# Wafer curvature beyond the thin-film Stoney limit

A film with uniform mismatch strain bends its substrate into a shallow spherical cap. Its curvature follows from force and moment balance at any ratio of film to substrate thickness.

## Symbols and signs

- $h_f$, $h_s$: film and substrate thickness; $y=h_f/h_s$.
- $M_f$, $M_s$: biaxial moduli; $m=M_f/M_s$.
- $e$: mismatch strain, the in-plane elastic strain of the film when the substrate is held flat at its own stress-free size. A film in tension has $e>0$.
- $z$: height above the substrate midplane. The substrate fills $-h_s/2<z<h_s/2$, and the film fills $h_s/2<z<h_s/2+h_f$.
- $\kappa$: curvature, positive when the film side is concave.

## Premises

1. Both layers are uniform, linearly elastic and perfectly bonded. Each is a hexagonal or trigonal crystal with its $c$ axis along the wafer normal.
2. The mismatch is equal in all in-plane directions and constant through the film.
3. The substrate alone is flat and stress-free. No external force or moment acts on the wafer.
4. Strain and curvature do not vary along the wafer, which sets aside a zone at the edge. In-plane strain varies linearly with $z$.
5. Deflections are small, so terms quadratic in the surface slope are dropped.

## Step 1: one modulus per layer

The linear elastic problem has a unique energy minimum. A rotation by 120° about the normal leaves the layers and the mismatch unchanged, so it also leaves the strain and curvature tensors unchanged. A symmetric in-plane tensor with this property is a multiple of the unit tensor. One strain and one curvature therefore describe the wafer.

Let a layer have elastic in-plane strain $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$. Stresses do not vary along the wafer, so equilibrium makes $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ independent of $z$. They vanish at the free faces and hence everywhere. The normal component gives

$$
\sigma_{zz}=2C_{13}\varepsilon+C_{33}\varepsilon_{zz}=0
\quad\Rightarrow\quad
\varepsilon_{zz}=-\frac{2C_{13}}{C_{33}}\,\varepsilon .
$$

Inserting this into $\sigma_{xx}=(C_{11}+C_{12})\varepsilon+C_{13}\varepsilon_{zz}$ yields

$$
\sigma=M\varepsilon,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
$$

The trigonal constant $C_{14}$ of sapphire drops out: it enters $\sigma_{yz}$ through $C_{14}(\varepsilon_{xx}-\varepsilon_{yy})$, which is zero, so no shear strain arises.

## Step 2: strain in the bent wafer

Let $\varepsilon_0$ be the strain of the substrate midplane. With the centre of curvature on the film side, a line at height $z$ is shortened by the fraction $\kappa z$. The elastic strains, and with them the stresses, are

$$
\sigma(z)=
\begin{cases}
M_s(\varepsilon_0-\kappa z) & \text{substrate},\\
M_f(\varepsilon_0+e-\kappa z) & \text{film}.
\end{cases}
$$

## Step 3: the two balances

Cut the wafer along a plane containing its normal. Without external loads, the force and the moment per unit length of the cut vanish:

$$
\int\sigma\,dz=0,\qquad \int\sigma z\,dz=0 .
$$

The film integrals needed are

$$
\int_{h_s/2}^{h_s/2+h_f} z\,dz=\frac{h_f(h_s+h_f)}{2},
$$

$$
\int_{h_s/2}^{h_s/2+h_f} z^2dz=h_f\left(\frac{h_s^2}{4}+\frac{h_sh_f}{2}+\frac{h_f^2}{3}\right).
$$

In the substrate, $\int z\,dz=0$ and $\int z^2dz=h_s^3/12$. Set $k=\kappa h_s$. Dividing the force balance by $M_sh_s$ and the moment balance by $M_sh_s^2$ gives

$$
(1+my)\,\varepsilon_0+my\,e-\tfrac12 my(1+y)\,k=0,
$$

$$
-\frac{k}{12}+\tfrac12 my(1+y)(\varepsilon_0+e)-my\left(\tfrac14+\tfrac y2+\tfrac{y^2}{3}\right)k=0 .
$$

## Step 4: eliminate the midplane strain

The force balance gives

$$
\varepsilon_0+e=\frac{e+\tfrac12 my(1+y)k}{1+my}.
$$

Insert this into the moment balance, multiply by $12(1+my)$ and collect $k$:

$$
k\left[(1+my)(1+3my+6my^2+4my^3)-3m^2y^2(1+y)^2\right]=6my(1+y)\,e .
$$

The product in the bracket expands to

$$
1+4my+6my^2+4my^3+3m^2y^2+6m^2y^3+4m^2y^4 .
$$

Subtracting $3m^2y^2+6m^2y^3+3m^2y^4$ leaves

$$
D=1+4my+6my^2+4my^3+m^2y^4 .
$$

The curvature is therefore

$$
\boxed{\;\kappa=\frac{6\,e\,m\,y}{h_s}\,\frac{1+y}{1+4my+6my^2+4my^3+m^2y^4}\;}
$$

**Check with equal moduli.** For $m=1$, $D=(1+y)^4$ and $\kappa=6ey/[h_s(1+y)^3]$. A direct argument gives the same. The plate is then homogeneous with thickness $h_s+h_f$. The mismatch stress $Me$ acts at a mean distance $h_s/2$ from the plate's midplane, so its moment is $Meh_fh_s/2$. Equating this to the bending moment $M\kappa(h_s+h_f)^3/12$ reproduces the result.

## Step 5: the Stoney limit and its first correction

Let $y\to0$ at fixed $m$. The second fraction tends to 1, leaving the Stoney curvature

$$
\kappa_{\rm St}=\frac{6emy}{h_s}=\frac{6M_fh_f\,e}{M_sh_s^2}.
$$

The ratio of the two curvatures is

$$
\rho=\frac{\kappa}{\kappa_{\rm St}}=\frac{1+y}{D}=1+(1-4m)\,y+O(y^2).
$$

The sign of the correction can be read from

$$
D-(1+y)=(4m-1)y+6my^2+4my^3+m^2y^4 .
$$

For $m\ge 1/4$ this is positive at every $y>0$, so Stoney's expression overestimates the magnitude of the curvature. For $m<1/4$ it underestimates it at sufficiently small $y$.

How thin must the film be for Stoney's expression to hold? The plot shows $\rho$ against $y$ for four fixed modulus ratios $m$. For $m=4$ the full curvature is already 13 % below Stoney's value at $y=1/100$, while for $m=1/4$ the curve leaves the Stoney line only at much larger $y$, and for $m=1/10$ it first rises above the line and then falls below it.

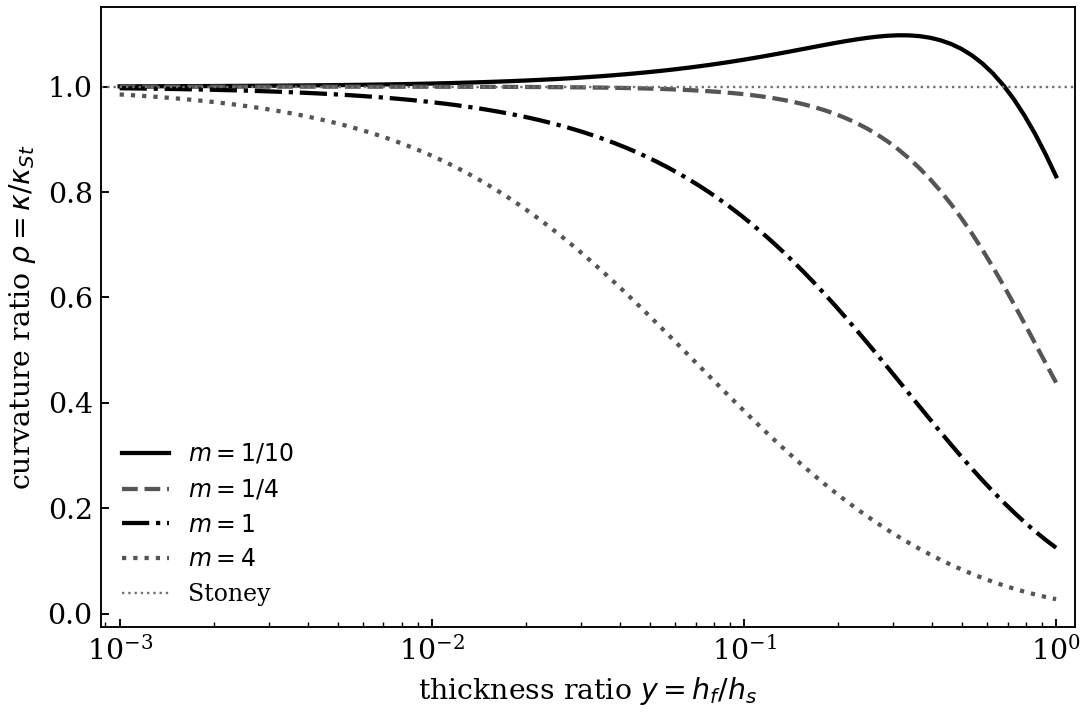

## Step 6: which stress does a curvature reading give?

Bending and in-plane straining of the substrate relax part of the film's strain. Averaging the film strain over its thickness gives

$$
\bar\varepsilon_f=\varepsilon_0+e-\tfrac12\kappa(h_s+h_f)
=\frac{e-\tfrac12(1+y)k}{1+my}.
$$

With the result for $k$, the numerator becomes $e[D-3my(1+y)^2]/D$. The bracket factorises:

$$
D-3my(1+y)^2=1+my+my^3+m^2y^4=(1+my)(1+my^3).
$$

Hence

$$
\bar\varepsilon_f=e\,\frac{1+my^3}{D},\qquad
\kappa=\frac{6h_f\,\bar\sigma_f}{M_sh_s^2}\,\frac{1+y}{1+my^3},\qquad
\bar\sigma_f=M_f\bar\varepsilon_f .
$$

Two different quantities can thus be sought from one reading. Stoney's stress, $\sigma_{\rm St}=\kappa M_sh_s^2/(6h_f)$, equals

- $\rho M_fe$, when compared with the stress $M_fe$ of the film on a flat, rigidly held substrate;
- $\bar\sigma_f(1+y)/(1+my^3)$, when compared with the mean stress present in the bent wafer.

To first order in $y$, Stoney's stress deviates from the stress sought by the fraction $(1-4m)y$ in the first case and $y$ in the second.

## Illustration: AlN on sapphire

Take 4 µm of $c$-oriented AlN on 650 µm of $c$-plane sapphire, with a wafer radius of 25 mm. The mismatch strain is an assumed tensile 0.1 %. The curvature and stresses below are therefore those of this model.

The compiled elastic constants, in GPa, are as follows. They carry no stated temperature and are assumed to apply at the temperature of the reading.

| Layer | $C_{11}$ | $C_{12}$ | $C_{13}$ | $C_{33}$ | Source |
|---|---|---|---|---|---|
| AlN | 410.5 | 148.5 | 98.9 | 388.5 | Oses 2018 |
| Sapphire | 497.4 | 162.8 | 116 | 500.9 | $C_{11}$: Liu 2023; others: Oses 2018 |

Step 1 gives $M_f$ = 508.6 GPa and $M_s$ = 606.5 GPa. The two ratios are $m$ = 0.8387 and $y$ = 0.006154.

| Quantity | Value |
|---|---|
| Stoney curvature $\kappa_{\rm St}$ | 0.04764 m⁻¹ |
| Full curvature $\kappa$ | 0.04696 m⁻¹ |
| Radius of curvature $1/\kappa$ | 21.30 m |
| Stress on a rigidly held substrate, $M_fe$ | 508.6 MPa |
| Stoney stress from the full curvature, $\sigma_{\rm St}$ | 501.3 MPa |
| Mean stress in the bent wafer, $\bar\sigma_f$ | 498.3 MPa |

The full curvature lies 1.44 % below Stoney's value; the first-order term $(4m-1)y$ gives 1.45 %. Stoney's stress lies between the other two: it is below the rigidly held value and above the mean stress in the bent wafer.

The small-deflection premise can be checked at the wafer edge, at radius $R_w$. The slope there is $\kappa R_w$, and the dropped quadratic strain is $\kappa^2R_w^2/2$. Its ratio to the bending strain $\kappa h_s/2$ at the substrate surface is $\kappa R_w^2/h_s$ = 0.0452, which is less than one tenth.

With these inputs, the wafer is concave on the AlN side with a curvature of **0.04696 m⁻¹**.